\section*{Low-frequency dispersion of diagonal hyperpolarisabilities}

\subsection*{Statement}

Consider a molecule with clamped nuclei, described by a finite set of states in which the Hamiltonian and the dipole component $\mu$ along a fixed axis are real symmetric matrices. The ground state $g$ is nondegenerate, the excitation energies are $\Omega_a\ge\Omega>0$, and there is no damping. Atomic units are used: frequencies are in $E_h/\hbar$ and $\gamma$ is in $e^4a_0^4/E_h^3$.

A real field $F(t)=\sum_\omega F_\omega e^{-i\omega t}$ along the axis, summed over positive, negative and zero frequencies, couples through $-\mu F$. The diagonal hyperpolarisabilities, taken symmetric in the input frequencies, are defined by the induced dipole along the same axis:
\begin{equation}
\begin{aligned}
\mu^{(2)}(t)&=\frac12\sum_{\omega_1,\omega_2}\beta(\omega_0;\omega_1,\omega_2)\,F_{\omega_1}F_{\omega_2}\,e^{i\omega_0t},\\
\mu^{(3)}(t)&=\frac16\sum_{\omega_1,\omega_2,\omega_3}\gamma(\omega_0;\omega_1,\omega_2,\omega_3)\,F_{\omega_1}F_{\omega_2}F_{\omega_3}\,e^{i\omega_0t}.
\end{aligned}
\end{equation}
Here $\omega_0$ is minus the sum of the input frequencies. Put $\omega_L^2=\sum_i\omega_i^2$, with $\omega_0$ included.

Suppose that every $|\omega_i|$ and every $|\omega_i+\omega_j|$ with $i\ne j$ lies below $\Omega$, and that the static value $\beta_0$ or $\gamma_0$ in question is nonzero. Then
\begin{equation}\label{eq:law}
\begin{aligned}
\beta&=\beta_0\left[1+A_\beta\,\omega_L^2+B_\beta\,\omega_L^4+O(\omega^6)\right],\\
\gamma&=\gamma_0\left[1+A\,\omega_L^2+B\,\omega_L^4+C\,s_4+O(\omega^6)\right],
\end{aligned}
\end{equation}
where $s_4=\omega_0\omega_1\omega_2\omega_3$. The coefficients depend on the molecule and the axis, but not on the process. For a laser frequency $\omega$, the processes enter through the following factors; SHG and THG denote second- and third-harmonic generation.

\begin{center}
\begin{tabular}{llcc}
Process & Function & $\omega_L^2/\omega^2$ & $s_4/\omega^4$\\ \hline
Pockels effect & $\beta(-\omega;\omega,0)$ & 2 & --\\
SHG & $\beta(-2\omega;\omega,\omega)$ & 6 & --\\
dc Kerr effect & $\gamma(-\omega;\omega,0,0)$ & 2 & 0\\
Degenerate four-wave mixing (DFWM) & $\gamma(-\omega;\omega,\omega,-\omega)$ & 4 & 1\\
Field-induced SHG & $\gamma(-2\omega;\omega,\omega,0)$ & 6 & 0\\
THG & $\gamma(-3\omega;\omega,\omega,\omega)$ & 12 & $-3$
\end{tabular}
\end{center}

\subsection*{Proof}

Under these premises, time-dependent perturbation theory gives the Orr--Ward sums over states,
\begin{equation}\label{eq:sos}
\begin{aligned}
\beta&=\sum_P\sum_{a,b}\frac{\mu_{ga}\bar\mu_{ab}\mu_{bg}}{(\Omega_a+\omega_0)(\Omega_b-\omega_2)},\\
\gamma&=\sum_P\Bigg[\sum_{a,b,d}\frac{\mu_{ga}\bar\mu_{ab}\bar\mu_{bd}\mu_{dg}}{(\Omega_a+\omega_0)(\Omega_b-\omega_2-\omega_3)(\Omega_d-\omega_3)}\\
&\qquad\quad-\sum_{a,b}\frac{\mu_{ga}^2\,\mu_{gb}^2}{(\Omega_a+\omega_0)(\Omega_b-\omega_3)(\Omega_b+\omega_2)}\Bigg].
\end{aligned}
\end{equation}
The indices $a,b,d$ run over excited states, $\bar\mu_{ab}=\mu_{ab}-\mu_{gg}\delta_{ab}$, and $P$ runs over all permutations of the frequencies, $\omega_0$ included. Three properties follow.

First, the frequency condition lets each denominator factor be expanded in a convergent geometric series. Thus $\beta$ and $\gamma$ are sums of homogeneous polynomials in the frequencies.

Second, each of these polynomials is symmetric in all the frequencies, because of the sum over $P$ and because every frequency couples to the same dipole component.

Third, a real field induces a real dipole, so reversing all frequencies turns a response function into its complex conjugate. The expressions \eqref{eq:sos} are real. They are therefore even under this reversal, and the polynomials of odd degree vanish.

By the fundamental theorem on symmetric polynomials, each remaining term is a polynomial in the elementary symmetric polynomials $s_1,s_2,\dots$ of the frequencies. The definition of $\omega_0$ gives
\begin{equation}
s_1=\sum_i\omega_i=0,\qquad
s_2=\sum_{i<j}\omega_i\omega_j=\frac{s_1^2-\omega_L^2}{2}=-\frac{\omega_L^2}{2}.
\end{equation}
With $s_1=0$, degree two is spanned by $s_2$, and degree four by $s_2^2$ and $s_4$. For the three frequencies of $\beta$ there is no $s_4$. This proves \eqref{eq:law}.

The coefficient $C$ need not vanish. For two states with equal diagonal dipoles, \eqref{eq:sos} gives $\gamma_0=-24\mu_{ga}^4/\Omega^3$ and, with frequencies in units of $\Omega$,
\begin{equation}
\frac{\gamma}{\gamma_0}=\frac{1-\omega_L^2/6-s_4/3}{(1-\omega_L^2/2+s_4)^2-s_3^2}.
\end{equation}
Expanding and restoring $\Omega$ yields $A=5/(6\Omega^2)$, $B=7/(12\Omega^4)$ and $C=-7/(3\Omega^4)$.

The expansion of $\gamma$ is linear in $\gamma_0$, $\gamma_0A$, $\gamma_0B$ and $\gamma_0C$. It therefore keeps its form for $\gamma_\parallel$, the uniform average over molecular orientations with all fields parallel, provided the averaged static value is nonzero.

\subsection*{Inverse problem: field-induced SHG of H$_2$}

The readings $y_k$ of $\gamma_\parallel(-2\omega;\omega,\omega,0)$ below are made for this exercise. They stand for a clamped-nucleus model of H$_2$, and everything inferred from them belongs to that model. The abscissa is $x_k=\omega_L^2=6\omega^2$, with $\omega=2\pi c/\lambda_k$.

\begin{center}
\begin{tabular}{ccc}
$\lambda_k$ (nm) & $x_k$ (a.u.) & $y_k$ (a.u.)\\ \hline
1500 & $0.005536$ & $710.0$\\
1064 & $0.011003$ & $719.4$\\
800 & $0.019463$ & $735.5$\\
700 & $0.025421$ & $747.0$\\
600 & $0.034600$ & $764.4$\\
530 & $0.044344$ & $784.6$
\end{tabular}
\end{center}

The readings have independent errors $\epsilon_k$ of zero mean and standard deviation $\sigma=0.3$ a.u., rounding included. They also share a calibration factor with relative standard uncertainty $0.01$. The lowest excitation energy is assumed to be $\Omega=0.4$ a.u., which exceeds the largest harmonic frequency, $2\omega=0.172$ a.u. The unknowns are $\gamma_0$, $A$ and $B$ of the orientational average.

\subsection*{Solution and propagation of errors}

Since $s_4=0$ for this process, \eqref{eq:law} truncated after fourth order reads
\begin{equation}
y=Mp+\epsilon,\qquad M_{kj}=x_k^{\,j}\quad(j=0,1,2),\qquad p=(\gamma_0,\ \gamma_0A,\ \gamma_0B)^{T}.
\end{equation}
Minimising $\chi^2=|y-Mp|^2/\sigma^2$ gives $M^TM\hat p=M^Ty$, so
\begin{equation}
\hat p=Ky,\qquad K=(M^TM)^{-1}M^T.
\end{equation}
Because $KM$ is the identity, $\hat p-p=K\epsilon$. The covariance of the estimate is then
\begin{equation}
V=K\langle\epsilon\epsilon^T\rangle K^T=\sigma^2(M^TM)^{-1}.
\end{equation}
For $A=p_1/p_0$, first-order variation gives $\delta A=(\delta p_1-A\,\delta p_0)/p_0$, and likewise for $B=p_2/p_0$. Squaring and averaging yields
\begin{equation}
\sigma_A^2=\frac{V_{11}-2AV_{01}+A^2V_{00}}{\gamma_0^2},\qquad
\sigma_B^2=\frac{V_{22}-2BV_{02}+B^2V_{00}}{\gamma_0^2},
\end{equation}
while the variance of $\gamma_0$ is $V_{00}$.

The data give $V_{00}=0.184$, $V_{01}=-15.9$, $V_{11}=1670$, $V_{02}=281$ and $V_{22}=6.44 \times 10^{5}$. In atomic units, with statistical standard errors,
\begin{equation}
\gamma_0=700.1\pm0.4,\qquad
A=2.48\pm0.06,\qquad
B=5.3\pm1.1.
\end{equation}
The residual is $(1-MK)\epsilon$, and $1-MK$ is a projector of rank 3. The expected minimum of $\chi^2$ is therefore 3; the data give $3.5$.

\paragraph{Calibration.} A common factor in the readings multiplies all components of $\hat p$ alike. It cancels in $A$ and $B$, and contributes a standard uncertainty of $7.0$ a.u. to $\gamma_0$, which is larger than the statistical error.

\paragraph{Truncation.} Dropping $B$ and fitting a straight line gives $A=2.75$ a.u., with $\chi^2=24.6$ for four degrees of freedom. This value lies $4.5\,\sigma_A$ above that of the quadratic fit.

A sixth-order term $\gamma_0Dx_k^3$ in the readings shifts the quadratic fit by $\delta p=\gamma_0D\kappa$, where $\kappa_j=\sum_kK_{jk}x_k^3$. To first order in $D$,
\begin{equation}
\delta A=(\kappa_1-A\kappa_0)\,D=-0.00158\,D
\end{equation}
in atomic units. This bias stays below $\sigma_A$ for $|D|<38$ a.u.

\subsection*{Transfer to the other processes}

For any other process, put $v=(1,\omega_L^2,\omega_L^4)^T$. Through fourth order, \eqref{eq:law} gives
\begin{equation}
\gamma_\parallel=v^T\hat p+\gamma_0s_4\,C.
\end{equation}
The first term has the error $v^TK\epsilon$, whose variance is $v^TVv$, and it shares the relative calibration uncertainty of the readings. At $\lambda=1064$ nm the condition $3\omega<\Omega$ holds, and the values in atomic units, with statistical errors, are:

\begin{center}
\begin{tabular}{lccc}
Process & $\omega_L^2$ & $v^T\hat p$ & $\gamma_0s_4$\\ \hline
dc Kerr & $0.00367$ & $706.6\pm0.3$ & 0\\
DFWM & $0.00734$ & $713.1\pm0.2$ & $0.00235$\\
THG & $0.02201$ & $740.2\pm0.2$ & $-0.00706$
\end{tabular}
\end{center}

The coefficient $C$ does not enter field-induced SHG, so the fit leaves it undetermined. The data thus fix the dc Kerr dispersion through fourth order, and the DFWM and THG dispersions through second order. At this wavelength the undetermined fourth-order term in THG stays below the statistical error of the prediction if $|C|<26$ a.u.

The plot below shows the readings against $\omega_L^2$, together with the quadratic fit and its second-order part $\gamma_0(1+A\omega_L^2)$; the gap between the curves is the term $\gamma_0B\omega_L^4$, which reaches 7.2 a.u. at the last reading. The vertical lines mark the other three processes at $\lambda=1064$ nm and cross the fitted curve at the predictions $v^T\hat p$, which leave out $\gamma_0s_4C$. DFWM and THG fall within the range of the readings, while the dc Kerr value needs a short extrapolation towards the static limit.

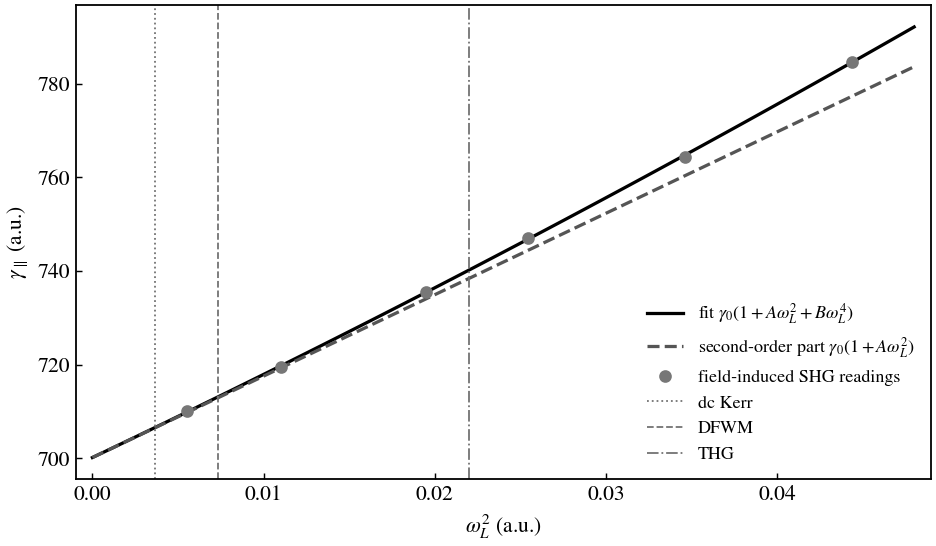

